# Appendix: Surface acoustic waves and a two-dimensional electron gas

An electron sheet on a piezoelectric crystal shifts the velocity of a surface acoustic wave, absorbs its power and carries a direct current driven by it. The derivation gives all three effects from one linear response calculation and a second-order time average.

## 1. Premises and conventions

1. The crystal fills $z<0$ and vacuum fills $z>0$. The electron sheet lies in the plane $z=0$. There is no gate or other metal.
2. The crystal is lossless, linear and reciprocal. One surface mode is kept explicitly. The remaining dielectric response is that of an isotropic relative permittivity $\epsilon_r$.
3. The fields are quasi-static, and the electrons couple to the wave through the electric potential alone.
4. The sheet obeys local drift and diffusion with constant mobility $\mu$ and diffusion coefficient $D$. All its carriers are mobile. This requires $\omega\tau\ll1$ and $k\ell\ll1$, with $\tau$ the momentum relaxation time and $\ell$ the mean free path.
5. The wave is weak: the density modulation is small compared with the equilibrium density $n$.

First-order quantities are the real parts of complex amplitudes times $e^{i(kx-\omega t)}$, with $\omega>0$ and $\operatorname{Re}k>0$. The electron charge is $-e$, and $\sigma=en\mu$ is the sheet conductivity. The intensity $I$ is power per unit width of the beam, and $\Gamma_I$ is defined by $I\propto e^{-\Gamma_I x}$. The amplitude therefore decays as $e^{-\Gamma_I x/2}$.

Let $v_f$ be the wave velocity on the charge-free surface, and $v$ that on the surface with its potential shorted to zero. The coupling coefficient is defined by

$$\frac{K^2}{2}=\frac{v_f-v}{v}. \tag{1}$$

The results below are of first order in $K^2$.

## 2. The surface mode and its potential

Without piezoelectric coupling, a surface potential $\phi e^{ikx}$ continues as $\phi e^{ikx-k|z|}$ on both sides. The jump of the normal displacement field equals the sheet charge density:

$$\rho=C\phi,\qquad C=k\epsilon_t,\qquad \epsilon_t=\epsilon_0(1+\epsilon_r). \tag{2}$$

Now let $a$ be the amplitude of the elastic mode. For fields proportional to $\cos kx$ with real $k$, the Lagrangian per unit area, averaged over a wavelength, is

$$\mathcal L=\frac12\left[\frac M2\dot a^2-\frac M2v^2k^2a^2+\frac C2\phi^2+g\,a\phi-\rho\phi\right]. \tag{3}$$

Here $M$ is the modal mass per area and $g$ the piezoelectric coupling. The phase of $a$ is chosen to make $g$ real. Variation with respect to $a$ and $\phi$ gives

$$M(\ddot a+v^2k^2a)=g\phi,\qquad C\phi+ga=\rho. \tag{4}$$

By translation, the sine components obey the same equations, so (4) also holds for the complex amplitudes of a travelling wave.

If $\phi=0$, the first equation gives $\omega=vk$, as the definition of $v$ demands. If $\rho=0$, then $\phi=-ga/C$, and

$$v_f^2=v^2+\frac{g^2}{MCk^2}. \tag{5}$$

The half-space contains no length scale, so $v_f$ and $v$ do not depend on $k$. The last term of (5) is therefore a constant. By (1) it equals $v^2(K^2+K^4/4)$.

## 3. Response of the electron sheet

The linearised current density and the continuity equation are

$$j_1=\sigma E_1-D\,\partial_x\rho_1,\qquad \partial_t\rho_1+\partial_xj_1=0,\qquad E_1=-ik\phi. \tag{6}$$

Inserting the plane wave gives $(-i\omega+Dk^2)\rho_1+k^2\sigma\phi=0$, hence

$$\rho_1=-\frac{k^2\sigma}{Dk^2-i\omega}\,\phi\equiv-XC\phi,\qquad X=\frac{k\sigma}{\epsilon_t(Dk^2-i\omega)}. \tag{7}$$

At $\omega=vk$ this becomes

$$X=\frac{is}{1+i\delta},\qquad s=\frac{\sigma}{\sigma_m},\qquad \sigma_m=v\epsilon_0(1+\epsilon_r),\qquad \delta=\frac{Dk}{v}. \tag{8}$$

The parameter $s$ compares the conductivity with the value $\sigma_m$ set by the dielectric surroundings. The parameter $\delta$ measures diffusion over the scale of the wave.

## 4. Complex wavenumber

Substituting $\rho=-XC\phi$ in the second equation of (4) gives $\phi=-ga/[C(1+X)]$. The first equation and (5) then yield

$$\frac{\omega^2}{k^2}=v^2+\frac{v_f^2-v^2}{1+X}. \tag{9}$$

This relation is analytic in $k$, so it can be continued from real $k$ to the complex $k$ of a wave driven at real $\omega$. It has the required limits: $X\to0$ gives $v_f$, and $|X|\to\infty$ gives $v$.

Set $k_0=\omega/v$. Since $v_f^2-v^2=K^2v^2$ to first order, taking the square root of (9) gives

$$k=k_0\left[1-\frac{K^2}{2}\frac1{1+X}\right]. \tag{10}$$

Here $X$ may be evaluated at $k_0$, because the change of $X$ contributes at order $K^4$. From (8),

$$\frac1{1+X}=\frac{1+i\delta}{1+i(s+\delta)}=\frac{1+\delta(s+\delta)-is}{1+(s+\delta)^2}. \tag{11}$$

## 5. Attenuation and velocity shift

The amplitude decays at the rate $\operatorname{Im}k$ and the intensity at twice that rate. Equations (10) and (11) therefore give

$$\Gamma_I=2\operatorname{Im}k=K^2k_0\,\frac{s}{1+(s+\delta)^2}. \tag{12}$$

The phase velocity is $\omega/\operatorname{Re}k$. Its shift $\Delta v$, measured from the shorted surface, is

$$\frac{\Delta v}{v}=\frac{K^2}{2}\,\frac{1+\delta(s+\delta)}{1+(s+\delta)^2}. \tag{13}$$

In the limit $\delta\to0$ at fixed $s$, diffusion drops out:

$$\boxed{\;\Gamma_I=K^2k_0\frac{s}{1+s^2},\qquad \frac{\Delta v}{v}=\frac{K^2}{2}\frac1{1+s^2}\;} \tag{14}$$

The amplitude attenuation is $\Gamma_I/2=(K^2/2)k_0s/(1+s^2)$. The prefactor $K^2/2$ thus belongs to the amplitude, and $K^2$ to the intensity.

To find the strongest absorption, differentiate (12) with respect to $s$ at fixed $\delta$. The derivative has the sign of $1+\delta^2-s^2$. The maximum therefore lies at $s=\sqrt{1+\delta^2}$, where

$$\Gamma_I^{\max}=\frac{K^2k_0}{2\left(\sqrt{1+\delta^2}+\delta\right)}. \tag{15}$$

Without diffusion, the maximum is $K^2k_0/2$ and occurs at $\sigma=\sigma_m$.

The plot below shows the scaled attenuation $\Gamma_I/(K^2k_0)$ and velocity shift $(\Delta v/v)/K^2$ from (12) and (13) against $s$, for fixed $\delta=0$ and $\delta=1$. The absorption peaks where the velocity passes from its charge-free to its shorted value. Diffusion lowers this peak and moves it to larger $s$, and it makes the velocity shift fall off more slowly at large $s$.

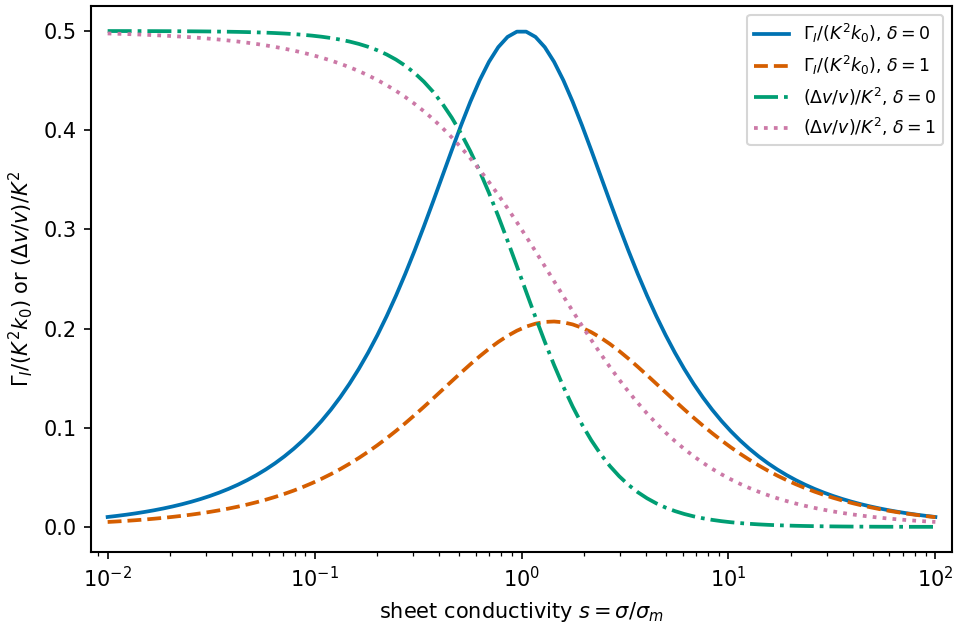

## 6. The same attenuation from the power balance

The factor in (12) can be obtained independently by comparing dissipated and transported power. The field does work on the sheet at the mean rate per area

$$Q=\langle j_1E_1\rangle=\frac{\sigma k_0^2|\phi|^2}{2(1+\delta^2)}. \tag{16}$$

To see this, note that (6) gives $j_1=v\rho_1$ at $\omega=vk$, while (7) gives $\rho_1=\sigma E_1/[v(1+i\delta)]$. The real part of $j_1E_1^*/2$ is then (16).

At zeroth order in $K^2$ the mean kinetic and elastic energies are equal, and their sum per area is $U=M\omega^2|a|^2/2$. The wave is nondispersive at this order, so $I=Uv$. With $\phi=-ga/[C(1+X)]$ and

$$|1+X|^2=\frac{1+(s+\delta)^2}{1+\delta^2},\qquad \frac{g^2}{MC}=K^2\omega^2, \tag{17}$$

the ratio becomes

$$\frac QI=\frac{\sigma k_0^2}{Cv}\,\frac{K^2}{1+(s+\delta)^2}=K^2k_0\frac{s}{1+(s+\delta)^2}=\Gamma_I. \tag{18}$$

This agrees with energy conservation, $dI/dx=-Q$.

## 7. Acoustoelectric current

Let $N=n+n_1+\dots$ be the full electron density, with $\rho=-e(N-n)$. The current density is

$$j=e\mu NE-D\,\partial_x\rho. \tag{19}$$

Averaging over one period to second order in the wave amplitude gives

$$\bar j=\sigma\bar E-D\,\partial_x\bar\rho+j_{\rm ae},\qquad j_{\rm ae}=e\mu\langle n_1E_1\rangle=-\mu\langle\rho_1E_1\rangle. \tag{20}$$

At leading order in $K^2$, continuity gives $\rho_1=j_1/v$. Therefore $\langle\rho_1E_1\rangle=Q/v$, and with $Q=\Gamma_II$ the Weinreich relation follows:

$$\boxed{\;j_{\rm ae}=-\frac{\mu\Gamma_II}{v},\qquad |j_{\rm ae}|=\frac{\mu\Gamma_II}{v}\;} \tag{21}$$

The negative sign means that electrons drift along the wave while the electric current points against it. Diffusion enters (21) through $\Gamma_I$ alone.

The intensity falls along the channel, so $j_{\rm ae}$ depends on $x$. In the steady state, however, the mean current $\bar j$ is uniform. Consider contacts at $x=0$ and $x=L$ that leave the wave undisturbed, hold the electron density at $n$ and are connected without a voltage between them. Then $\int_0^L\bar E\,dx=0$, and $\bar\rho$ vanishes at both ends. Averaging (20) over the channel gives

$$\bar j=\frac1L\int_0^Lj_{\rm ae}\,dx=-\frac{\mu I_0}{vL}\left(1-e^{-\Gamma_IL}\right), \tag{22}$$

where $I_0$ is the intensity at $x=0$. For $\Gamma_IL\to0$ this reduces to (21) with $I=I_0$.

## 8. Diffusion coefficient of the sheet

For one parabolic subband of mass $m$ with two spin states, integrating the Fermi function over the constant density of states gives

$$n=N_T\ln(1+e^\eta),\qquad N_T=\frac{mk_BT}{\pi\hbar^2}, \tag{23}$$

where $\eta$ is the chemical potential above the subband edge, divided by $k_BT$. In equilibrium the current vanishes and the electrochemical potential is uniform, so $k_BT\,\partial_x\eta=-eE$. The condition $e\mu nE+eD\,\partial_xn=0$ then yields

$$D=\frac{\mu k_BT}{e}\frac{n}{dn/d\eta}=\frac{\mu k_BT}{e}\frac{\nu}{1-e^{-\nu}},\qquad \nu=\frac n{N_T}. \tag{24}$$

## 9. Illustration: an AlGaN/GaN heterostructure

Consider a model AlGaN/GaN heterostructure at 1 GHz and 300 K. Its barrier has zero thickness, in accordance with premise 1. The isotropic permittivity is set to $\epsilon_r=$ 10.4, the compiled static value for wurtzite GaN along $c$ at 300 K (Ioffe Institute).

The other model parameters are assumed: a velocity $v=$ 4000 m/s, a coupling $K^2=$ 0.002, an electron density $n=$ 3 × 10¹⁰ cm$^{-2}$, a mobility $\mu=$ 100 cm$^2$/(V s) and a mass $m=$ 0.2 $m_e$. The beam enters with $I_0=$ 0.01 W/m. The beam and channel are both 0.5 mm wide, and the channel is 0.5 mm long.

The wavenumber is $k_0=$ 1.57 µm$^{-1}$. The conductivities are $\sigma_m=$ 4.04 × 10⁻⁷ S and $\sigma=$ 4.81 × 10⁻⁷ S, so $s=$ 1.19. Equation (24) gives $D=$ 2.60 cm$^2$/s and hence $\delta=$ 0.102.

| Quantity | With diffusion, (12) and (13) | Limit $\delta\to0$, (14) |
|---|---|---|
| $\Gamma_I$ (cm$^{-1}$) | 14.0 | 15.5 |
| $\Delta v/v$ | 4.24 × 10⁻⁴ | 4.14 × 10⁻⁴ |

For these parameters, diffusion lowers the attenuation and raises the velocity shift. Inserting the wavenumber (10) in the right side of (9), and taking the square root without expanding in $K^2$, gives $\Gamma_I=$ 14.0 cm$^{-1}$.

With diffusion included, (21) gives $|j_{\rm ae}|=$ 3.50 × 10⁻⁵ A/m at the channel entrance. The average (22) is $|\bar j|=$ 2.52 × 10⁻⁵ A/m, which corresponds to a current of 12.6 nA through the channel.

The premises can be checked with the same parameters. Taking $\tau=\mu m/e$ and $\ell=\tau\sqrt{k_BT/m}$ gives $\omega\tau=$ 7.14 × 10⁻⁵ and $k_0\ell=$ 0.00269. Equations (7) and (16) give the relative density modulation at the entrance,

$$\frac{|n_1|}{n}=\frac\mu v\sqrt{\frac{2\Gamma_II_0}{\sigma}}, \tag{25}$$

whose value is 0.0191. All three numbers are small compared with one, as premises 4 and 5 require.